# Arsenic in relaxed silicon-germanium: activation-energy bowing from diffusion widths

## Problem

Four relaxed crystals Si$_{1-x}$Ge$_x$ each contain a thin buried arsenic layer. All four are annealed at the same temperature, 900 °C, for different times $t$. The standard deviation of the arsenic depth profile is $\sigma_0$ before and $\sigma$ after the anneal. The readings below were made for this exercise and are rounded as data are.

| Crystal | $x$ | $t$ (s) | $\sigma_0$ (nm) | $\sigma$ (nm) |
|---|---|---|---|---|
| S | 0 | 36000 | 8.1 | 20.8 |
| A | 0.35 | 1800 | 7.9 | 41.6 |
| B | 0.60 | 120 | 8.2 | 60.4 |
| G | 1 | 10 | 8.0 | 378 |

Stated standard errors, also made for the exercise:

- Each width has a relative error $\rho$ = 1.5 %, independent of the others.
- The compositions of A and B have independent errors $u_x$ = 0.005. Those of S and G are exact, and so are the times.
- The furnace temperature has an error $u_T$ = 3 K, common to all four anneals.

**Premises.** The arsenic concentration is low enough for the diffusivity $D$ not to depend on it. Each crystal has a uniform composition and no strain. The concentration and its gradient vanish at the boundaries of the crystal, and no arsenic is lost. The diffusivity follows

$$D(x,T)=D_0(x)\,e^{-E(x)/kT},$$

where $\ln D_0$ is linear in $x$, and $E$ is linear in $x$ apart from a bowing term $b\,x(1-x)$. Errors are propagated to first order.

**Questions**

- (a) Find $D$ and its relative error for each crystal. (5 points)
- (b) Derive the interpolation law and infer $b$ from S, A and G. (6 points)
- (c) Find the standard error of $b$ and its largest source. (6 points)
- (d) Test the result on crystal B, which was held back. (6 points)
- (e) Which alloy composition gives the smallest error of $b$ if all three values of $\ln D$ have equal errors and the composition is exact? (3 points)
- (f) Suppose that $\ln D_0$ may be bowed too. What does the inferred $b$ then mean, and would a second set at 800 °C separate the two bowings? (4 points)

## Solution

### (a) From widths to diffusivities

Let $C(z,t)$ be the arsenic concentration at depth $z$, $Q=\int C\,dz$ the conserved dose and $\bar z$ the mean depth. With constant $D$, $\partial C/\partial t=D\,\partial^2C/\partial z^2$. The boundary terms vanish, so one integration by parts shows that $\bar z$ stays fixed, and two give

$$\frac{d\sigma^2}{dt}=\frac{D}{Q}\int (z-\bar z)^2\,\frac{\partial^2C}{\partial z^2}\,dz=\frac{2D}{Q}\int C\,dz=2D .$$

Hence

$$D=\frac{\sigma^2-\sigma_0^2}{2t}.$$

This holds for any initial profile shape that meets the premises.

For the error, take the differential of the logarithm:

$$\delta\ln D=\frac{2\sigma\,\delta\sigma-2\sigma_0\,\delta\sigma_0}{\sigma^2-\sigma_0^2}.$$

The two widths have independent errors $\rho\sigma$ and $\rho\sigma_0$. Their contributions add in quadrature:

$$u=2\rho\,\frac{\sqrt{\sigma^4+\sigma_0^4}}{\sigma^2-\sigma_0^2}.$$

Here $u$ is the standard error of $\ln D$, which to first order is the relative error of $D$.

| Crystal | $D$ (cm²/s) | $u$ (%) |
|---|---|---|
| S | 5.10 × 10⁻¹⁷ | 3.58 |
| A | 4.63 × 10⁻¹⁵ | 3.11 |
| B | 1.49 × 10⁻¹³ | 3.06 |
| G | 7.14 × 10⁻¹¹ | 3.00 |

With $r=\sigma_0^2/\sigma^2$ the error is $u=2\rho\sqrt{1+r^2}/(1-r)$, which grows with $r$. Crystal S has broadened least relative to its initial width, and so it has the largest relative error.

*Points: 2 for the variance law, 1 for the diffusivities, 2 for the errors.*

### (b) The interpolation law and the bowing parameter

Write the two linear functions with their end values:

$$\ln D_0(x)=(1-x)\ln D_{0,S}+x\ln D_{0,G},$$

$$E(x)=(1-x)E_S+xE_G+b\,x(1-x).$$

All prefactors are expressed in the same unit before the logarithm is taken. Subtract $E(x)/kT$ from $\ln D_0(x)$ and collect the terms with weight $1-x$ and those with weight $x$:

$$\ln D(x)=(1-x)\left[\ln D_{0,S}-\frac{E_S}{kT}\right]+x\left[\ln D_{0,G}-\frac{E_G}{kT}\right]-\frac{b\,x(1-x)}{kT}.$$

The brackets are $\ln D_S$ and $\ln D_G$ at the temperature of the anneal. Therefore

$$D(x)=D_S^{\,1-x}\,D_G^{\,x}\,\exp\!\left[-\frac{b\,x(1-x)}{kT}\right].$$

Without bowing, the diffusivity is the weighted geometric mean of the end values. A positive $b$ raises the activation energy between the ends and lowers $D$ below that mean.

The end values are read directly from S and G. The remaining unknown follows from A. Let $x_A$ be its composition, $q=x_A(1-x_A)$, and

$$L=(1-x_A)\ln D_S+x_A\ln D_G-\ln D_A .$$

Then

$$b=\frac{kT\,L}{q}.$$

The weights in $L$ add up to zero, so the unit chosen for $D$ drops out.

**Numbers.** The temperature is $T$ = 1173.15 K and $kT$ = 0.1011 eV.

- The geometric mean at $x_A$ is 7.22 × 10⁻¹⁵ cm²/s.
- The measured $D_A$ is 4.63 × 10⁻¹⁵ cm²/s, which is lower, so $b$ is positive.
- The logarithmic deficit is $L$ = 0.444, and the bowing factor is $e^{-L}$ = 0.642.
- The bowing parameter is $b$ = 0.197 eV.

*Points: 3 for the law, 2 for the inversion, 1 for the value and sign.*

### (c) How the errors carry through

**Widths.** The three diffusivities have independent errors, and their logarithms enter $L$ linearly with weights $1-x_A$, $x_A$ and $-1$. Their joint contribution to the error of $L$ is

$$w=\sqrt{(1-x_A)^2u_S^2+x_A^2u_G^2+u_A^2}.$$

**Composition.** Define $\beta=b/kT=L/q$ and $\Gamma=\ln D_G-\ln D_S$. With the measured diffusivities held fixed, $\partial L/\partial x_A=\Gamma$ and $\partial q/\partial x_A=1-2x_A$. The quotient rule gives

$$\frac{\partial\beta}{\partial x_A}=\frac{\Gamma}{q}-\frac{L(1-2x_A)}{q^2}=\frac{m(x_A)}{q},\qquad m(x)=\Gamma-\beta(1-2x).$$

The function $m(x)$ is the slope of the fitted $\ln D(x)$. A composition error thus acts like an error $|m(x_A)|\,u_x$ in $\ln D_A$. Here $\Gamma$ = 14.2 and $m(x_A)$ = 13.6.

**Temperature.** The anneals share one true temperature, and the measured $L$ equals $bq/kT$ at that temperature. The use of a wrong $T$ in $b=kTL/q$ therefore changes $b$ in proportion to $T$, and the contribution is $b\,u_T/T$. The inferred $D_S$ and $D_G$ are likewise the values at the true furnace temperature.

Together,

$$u_b=\sqrt{\left(\frac{kT}{q}\right)^2\left[w^2+m(x_A)^2u_x^2\right]+\left(\frac{b\,u_T}{T}\right)^2}.$$

| Source | Contribution to $u_b$ (eV) |
|---|---|
| widths | 0.018 |
| composition of A | 0.030 |
| common temperature | 5.0 × 10⁻⁴ |
| total, in quadrature | 0.035 |

The result is

**$b$ = 0.197 ± 0.035 eV.**

The value is 5.6 times its standard error. The composition is the largest source. Its contribution would fall to that of the widths if $u_x$ were $w/|m(x_A)|$ = 0.0030. The reason is the large slope $m$: a small shift in $x$ moves the geometric mean as much as a sizeable error in $D$ does.

The bowing factor $e^{-L}$ at the composition of A has a different composition term, since $\partial L/\partial x_A=\Gamma$. Its relative error is $\sqrt{w^2+\Gamma^2u_x^2}$ = 8.1 %.

*Points: 2 for the widths, 2 for the composition, 1 for the temperature, 1 for the comparison.*

### (d) Test on the crystal held back

The fitted law predicts at $x_B$

$$\ln D_{\rm pred}=(1-x_B)\ln D_S+x_B\ln D_G-\beta\,x_B(1-x_B).$$

The three parameters come from the same readings, so their errors are correlated. To account for this, insert $\beta=L/q$ and write the prediction in terms of the independent readings:

$$\ln D_{\rm pred}=a_S\ln D_S+a_G\ln D_G+a_A\ln D_A,$$

$$a_S=\frac{(1-x_B)(x_A-x_B)}{x_A},\quad a_G=\frac{x_B(x_B-x_A)}{1-x_A},\quad a_A=\frac{x_B(1-x_B)}{x_A(1-x_A)}.$$

These are the weights of a parabola through the points at $0$, $x_A$ and $1$. Their values are −0.286, 0.231 and 1.05.

An error in $x_A$ changes the prediction by $-a_A\,m(x_A)\,\delta x_A$. An error in $x_B$ changes it by $m(x_B)\,\delta x_B$. The difference $\Delta=\ln D_B-\ln D_{\rm pred}$ therefore has the variance

$$u_\Delta^2=u_B^2+m(x_B)^2u_x^2+a_A^2\left[u_A^2+m(x_A)^2u_x^2\right]+a_S^2u_S^2+a_G^2u_G^2 .$$

The prediction is 1.56 × 10⁻¹³ cm²/s and the reading is 1.49 × 10⁻¹³ cm²/s. This gives $\Delta$ = −0.042 with $u_\Delta$ = 0.11. The deviation is smaller than its standard error, so crystal B agrees with the law and with the inferred $b$.

The same crystal also tests the law without bowing. For $b=0$ the prediction is the geometric mean at $x_B$, with the deviation

$$\Delta_0=\ln D_B-(1-x_B)\ln D_S-x_B\ln D_G .$$

The slope of the prediction is now $\Gamma$, and crystal A doesn't enter. Hence

$$u_{\Delta_0}^2=u_B^2+\Gamma^2u_x^2+(1-x_B)^2u_S^2+x_B^2u_G^2 .$$

The numbers are $\Delta_0$ = −0.510 and $u_{\Delta_0}$ = 0.080. The deviation is more than five standard errors, and the unbowed law is rejected at that level.

The fitted curve is lowest at $x=1/2$, where bowing reduces the diffusivity to 0.614 of the geometric mean of the end values. Plotted is the ratio of $D$ to that mean against composition at 900 °C, with $b$ fixed at the value inferred from S, A and G. Crystal A lies on the curve by construction, while the held-back crystal B lies slightly below it and far from the line without bowing.

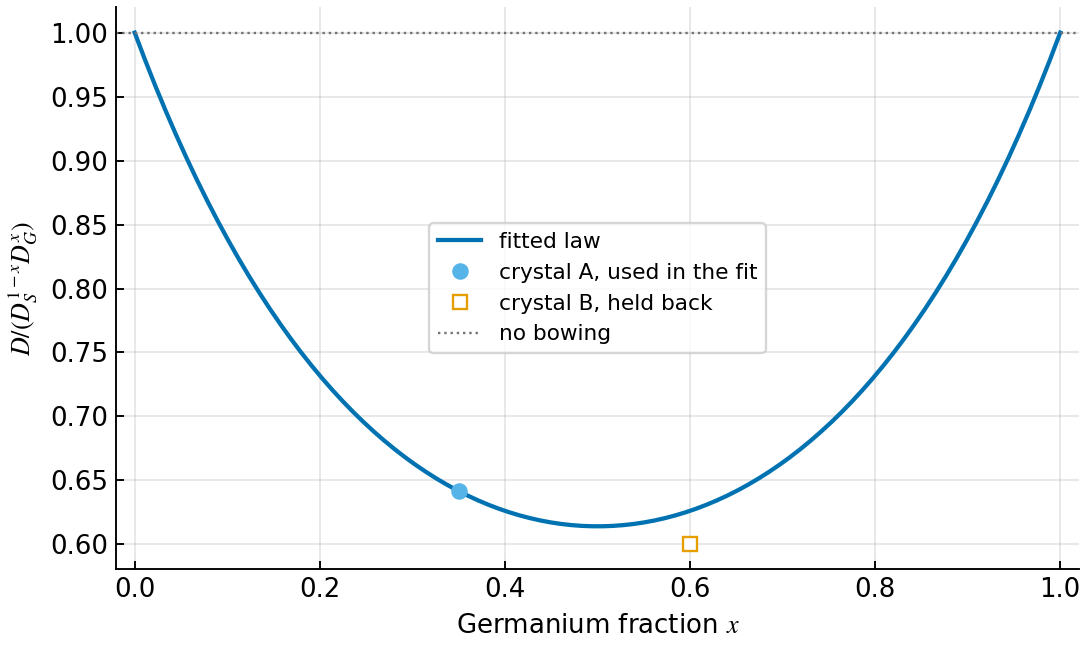

*Points: 2 for the prediction, 2 for its error with correlations, 2 for the two tests.*

### (e) The best alloy composition

Let all three logarithms have the same error $u$, and let the alloy composition $x$ be exact. With $q=x(1-x)$,

$$(1-x)^2+x^2+1=2-2q,$$

so that

$$u_b=kT\,u\,\frac{\sqrt{2-2q}}{q}.$$

As $q$ grows, the numerator falls and the denominator rises, so $u_b$ decreases. The largest $q$ is $1/4$, at $x=1/2$. The smallest error is therefore

$$u_{b,\min}=2\sqrt6\;kT\,u .$$

At the composition of A the error is larger than this minimum by a factor of 1.12.

*Points: 2 for the function of $q$, 1 for the minimum.*

### (f) Bowing of the energy or of the prefactor

Add a term $c\,x(1-x)$ to $\ln D_0(x)$, with a dimensionless constant $c$. The law becomes

$$\ln D(x)=(1-x)\ln D_S+x\ln D_G-\left(\frac{b}{kT}-c\right)x(1-x).$$

The readings at one temperature now fix $\beta=b/kT-c$. The number obtained in (b) is then $kT\beta=b-c\,kT$. It equals the energy bowing $b$ if $c=0$, which is the premise of a linear $\ln D_0$.

Two temperatures $T_1>T_2$ give two equations:

$$\beta_1=\frac{b}{kT_1}-c,\qquad \beta_2=\frac{b}{kT_2}-c .$$

Subtraction removes $c$:

$$b=\frac{kT_1T_2}{T_1-T_2}\,(\beta_2-\beta_1).$$

Let the width errors contribute the same independent error $u_\beta=w/q$ at both temperatures. The resulting error of $b$ is

$$u_b^{(2)}=\sqrt2\,\frac{kT_1T_2}{T_1-T_2}\,u_\beta .$$

With $c=0$ and the set at $T_1$ alone, the width contribution was $kT_1u_\beta$. The error has grown by the factor

$$\frac{u_b^{(2)}}{kT_1u_\beta}=\frac{\sqrt2\,T_2}{T_1-T_2}.$$

For 900 °C and 800 °C this factor is 15.2, and $u_b^{(2)}$ = 0.27 eV. That exceeds the value of $b$ found in (b), even before composition and temperature errors are counted. An energy bowing of the size found in (b) would thus be smaller than its standard error, and a second set of this quality would not separate it from a bowing of the prefactor.

*Points: 2 for the combination $b-c\,kT$, 2 for the amplified error.*

## Summary of answers

| Quantity | Value |
|---|---|
| $D_S$ at the anneal temperature | 5.10 × 10⁻¹⁷ cm²/s |
| $D_G$ at the anneal temperature | 7.14 × 10⁻¹¹ cm²/s |
| $b$, for linear $\ln D_0$ | 0.197 ± 0.035 eV |
| bowing factor at $x$ = 0.35 | 0.642 |

These values follow from the readings made for the exercise and from the stated premises.